## Appendix: Transition-path probability and aimless shooting for nucleation in the 2D Ising model

### Problem

Spins $s_i=\pm1$ on a square lattice have the energy $E=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i$, with $J>0$ and the field $h$ in energy units. The lattice is magnetised downward at $T$ = 100 K, and the field is then reversed to $h$ = +0.5 meV.

Model the nucleus as one square droplet of up spins with a side of $n$ lattice spacings. Take both phases as fully magnetised, and let $J$ enter through an assumed interface free energy $\sigma$ = 5 meV per lattice spacing. The droplet free energy is

$$G_n=4\sigma n-2hn^2 ,\qquad n=0,1,\dots,b .$$

State A is $n=0$, and state B is $n=b$, with $b$ = 20. Assume that $n$ follows a Markov chain with an assumed time step $\tau$ = 1 ps and the transition probabilities

$$W_{n,n\pm1}=\frac{1}{2\left[1+e^{\beta(G_{n\pm1}-G_n)}\right]},\qquad \beta=\frac{1}{k_BT}.$$

With the remaining probability $n$ stays unchanged, as it does when a step would leave the range $0\le n\le b$. This dynamics is overdamped: there are no momenta to redraw, and each new trajectory uses fresh random numbers. All numerical results belong to this model.

A transition path (TP) is a sequence of frames $X=(x_0,\dots,x_L)$ that starts in one of the states A and B, ends in the other, and visits neither in between. A frame counts as lying on a TP if it is one of the $L-1$ interior frames.

1. Find the committor $p_B(n)$, the probability of reaching B before A from $n$.
2. Derive the probability $p(\mathrm{TP}|n)$ that an equilibrium frame of size $n$ lies on a TP, and find its maximum.
3. Find the distribution $p(n|\mathrm{TP})$ of sizes on TPs and the mean TP duration.
4. Show that aimless shooting with symmetric two-point selection can accept every connecting trial, and compute its acceptance probability.

### Solution

**1. Committor.** The free energy peaks at $n^*=\sigma/h$ = 10, where $G^*=2\sigma^2/h$ = 100 meV. With $k_BT$ = 8.62 meV, the barrier is $\beta G^*$ = 11.6.

The equilibrium distribution of the chain is $p_{\rm eq}(n)=e^{-\beta G_n}/Z$, with $Z=\sum_{n=0}^b e^{-\beta G_n}$ = 2.26. It obeys detailed balance, because

$$p_{\rm eq}(n)W_{n,n+1}=p_{\rm eq}(n+1)W_{n+1,n}=\frac{1}{2Zr_n},\qquad r_n=e^{\beta G_n}+e^{\beta G_{n+1}} . \tag{1}$$

Conditioning on the first step gives $p_B(n)=\sum_m W_{nm}\,p_B(m)$ for $0<n<b$, or

$$W_{n,n+1}\,[p_B(n+1)-p_B(n)]=W_{n,n-1}\,[p_B(n)-p_B(n-1)] .$$

Multiplying by $p_{\rm eq}(n)$ and using Eq. (1) shows that $[p_B(n+1)-p_B(n)]/r_n$ is independent of $n$. With $p_B(0)=0$ and $p_B(b)=1$,

$$p_B(n)=\frac1R\sum_{m=0}^{n-1}r_m,\qquad R=\sum_{m=0}^{b-1}r_m . \tag{2}$$

The data give $R$ = 1.14 × 10⁶. Since $b=2n^*$, the free energy satisfies $G_{b-n}=G_n$. Hence $p_B(b-n)=1-p_B(n)$ and $p_B(n^*)=1/2$.

**2. Transition-path probability.** The probability that an equilibrium trajectory follows a given A→B path $X$, starting at a given time, is

$$P[X]=p_{\rm eq}(x_0)\prod_{t=0}^{L-1}W_{x_t,x_{t+1}} .$$

Choose an interior frame $x_i=n$ and apply detailed balance to each of the first $i$ steps:

$$P[X]=p_{\rm eq}(n)\left(\prod_{t=1}^{i}W_{x_t,x_{t-1}}\right)\left(\prod_{t=i}^{L-1}W_{x_t,x_{t+1}}\right). \tag{3}$$

The two brackets are the probabilities of two independent legs launched from $n$, the first ending in A and the second in B. The chain is finite and irreducible, so a leg reaches A or B with probability one. Summed over all legs, the brackets therefore give $1-p_B(n)$ and $p_B(n)$. This sum counts each path once for each of its $N_n(X)$ interior frames of size $n$:

$$\sum_X P[X]\,N_n(X)=p_{\rm eq}(n)\,p_B(n)\,[1-p_B(n)] . \tag{4}$$

Equation (4) is the probability that a given frame has size $n$ and lies on an A→B path. The B→A paths are the time reverses and have the same weights. Adding them and dividing by $p_{\rm eq}(n)$ gives

$$p(\mathrm{TP}|n)=2p_B(n)\,[1-p_B(n)]=\tfrac12-2\left[p_B(n)-\tfrac12\right]^2 . \tag{5}$$

The maximum is $1/2$, reached at $p_B=1/2$, which here is the critical droplet $n^*$. Equation (5) is also the probability that two independent legs from $n$ end in different states.

**3. Sizes and duration of transition paths.** Bayes' theorem reads

$$p(\mathrm{TP}|n)=\frac{p(n|\mathrm{TP})\,p(\mathrm{TP})}{p_{\rm eq}(n)},\qquad p(\mathrm{TP})=\sum_{n=1}^{b-1}p_{\rm eq}(n)\,p(\mathrm{TP}|n) . \tag{6}$$

The sum gives $p(\mathrm{TP})$ = 2.68 × 10⁻⁵, and solving Eq. (6) for $p(n|\mathrm{TP})$ gives the last column of the table. The last three columns are symmetric under $n\to b-n$.

The probabilities $p_{\rm eq}(n)$, $p(\mathrm{TP}|n)$ and $p(n|\mathrm{TP})$ are plotted on a logarithmic scale, with one step for each interior size, at $T$ = 100 K, $h$ = 0.5 meV and $\sigma$ = 5 meV. At the critical size $n^*$ = 10, $p(\mathrm{TP}|n)$ reaches its maximum of $1/2$, while $p_{\rm eq}(n)$ falls to its minimum of 4.04 × 10⁻⁶. The two variations largely cancel in their product, so $p(n|\mathrm{TP})$ is broad and has only a shallow maximum at $n^*$.

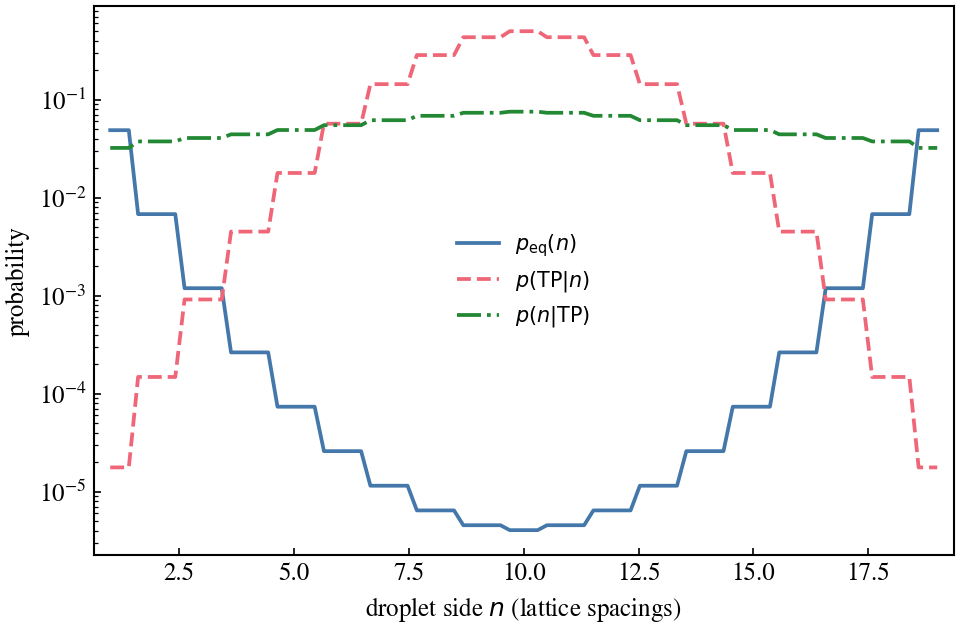

| $n$ | $G_n$ (meV) | $p_B(n)$ | $p(\mathrm{TP}\mid n)$ | $p_{\rm eq}(n)$ | $p(n\mid\mathrm{TP})$ |
|---|---|---|---|---|---|
| 2 | 36 | 7.40 × 10⁻⁵ | 1.48 × 10⁻⁴ | 0.00679 | 0.0375 |
| 4 | 64 | 0.00226 | 0.00450 | 2.63 × 10⁻⁴ | 0.0443 |
| 6 | 84 | 0.0293 | 0.0569 | 2.59 × 10⁻⁵ | 0.0549 |
| 8 | 96 | 0.172 | 0.285 | 6.43 × 10⁻⁶ | 0.0685 |
| 10 | 100 | 0.500 | 0.500 | 4.04 × 10⁻⁶ | 0.0754 |

An A→B path begins when the chain steps from 0 to 1 and then reaches B before A. By Eqs. (1) and (2), the probability of this per time step is

$$\Phi=\sum_XP[X]=p_{\rm eq}(0)\,W_{01}\,p_B(1)=\frac{1}{2ZR} .$$

In equilibrium, A→B passages thus occur with the frequency $\Phi/\tau$ = 1.94 × 10⁵ s$^{-1}$.

Let $\langle\cdots\rangle$ denote the average over A→B paths with weights $P[X]/\Phi$. Since $\sum_nN_n(X)=L-1$, summing Eq. (4) over the interior sizes gives $\Phi\,(\langle L\rangle-1)=p(\mathrm{TP})/2$, so that

$$\langle L\rangle=1+\frac{p(\mathrm{TP})}{2\Phi} . \tag{7}$$

The mean duration is $\tau\langle L\rangle$ = 70.0 ps.

**4. Aimless shooting.** The sampler holds an A→B path $X$ with two marked frames, taken here as consecutive: $x_j$ and $x_{j+1}$, with $0\le j\le L-1$. One trial consists of three steps.

- Select one of the two marked frames, each with probability $1/2$. The trial fails if this frame lies in A or B.
- Launch two independent legs from the selected frame and stop each when it reaches A or B. The trial fails if both end in the same state.
- Reverse the leg that ended in A and join it to the other to form $X'$. Mark the shooting frame together with its predecessor or its successor, each with probability $1/2$.

After a failure, the old path and its marks are counted again.

Take as the target distribution a weight proportional to $P[X]$ for every marked path $(X,j)$. Consider a move to $(X',j')$ through a specified shooting frame of size $n$. By Eq. (3), the two required legs have the joint probability $P[X']/p_{\rm eq}(n)$, and either launch may supply the leg to A. Including the selection and the marking, the generation probability is

$$g(X,j\to X',j')=\frac12\cdot\frac{2P[X']}{p_{\rm eq}(n)}\cdot\frac12 .$$

The shooting frame is marked on both paths, so the reverse move can pass through the same frame, with $X$ and $X'$ exchanged. The Metropolis–Hastings ratio is

$$\frac{P[X']\,g(X',j'\to X,j)}{P[X]\,g(X,j\to X',j')}=\frac{P[X']\,P[X]}{P[X]\,P[X']}=1 . \tag{8}$$

Every trial that connects A and B is therefore accepted. Successive trials can carry the shooting frame to any interior size, so every marked path can be reached and the target is the unique stationary distribution.

A path of $L$ steps has $L$ positions for its marks and is thus sampled with probability $LP[X]/(\Phi\langle L\rangle)$. To recover the averages $\langle\cdots\rangle$, each sampled path is given the weight $1/L$.

Each interior frame belongs to two possible marked pairs and is selected from either with probability $1/2$. By Eqs. (4) to (7), the stationary probability of shooting from the interior size $n$ is

$$\frac{\sum_XP[X]\,N_n(X)}{\Phi\langle L\rangle}=\left(1-\frac{1}{\langle L\rangle}\right)p(n|\mathrm{TP}) .$$

The remainder, $1/\langle L\rangle$, is the probability of selecting an end frame. A shot from $n$ connects with probability $p(\mathrm{TP}|n)$, so

$$P_{\rm acc}=\left(1-\frac{1}{\langle L\rangle}\right)\sum_{n=1}^{b-1}p(n|\mathrm{TP})\,p(\mathrm{TP}|n)<\frac12 , \tag{9}$$

where the bound follows from Eq. (5). The prefactor is 0.986 and the sum is 0.167, which gives

$P_{\rm acc}$ = **0.164**.

Shots from sizes drawn from $p_{\rm eq}(n)$ would connect with probability $p(\mathrm{TP})$. Aimless shooting raises the success probability per trial by a factor of 6100.

### Range of validity

Equations (3) to (5) rest on a finite, irreducible Markov chain with detailed balance. They therefore hold for a full spin configuration $x$, with committor $p_B(x)$, under any spin-flip dynamics that has these properties. Averaging Eq. (5) with equilibrium weights over the configurations that share a droplet size $n$ gives

$$p(\mathrm{TP}|n)=2\bar p_B(1-\bar p_B)-2\,\mathrm{Var}(p_B),$$

where $\bar p_B$ and $\mathrm{Var}(p_B)$ are the mean and variance of their committors. The value $1/2$ then requires $p_B(x)=1/2$ for every configuration of that size. In the droplet model the variance vanishes, because $n$ is assumed to specify the state.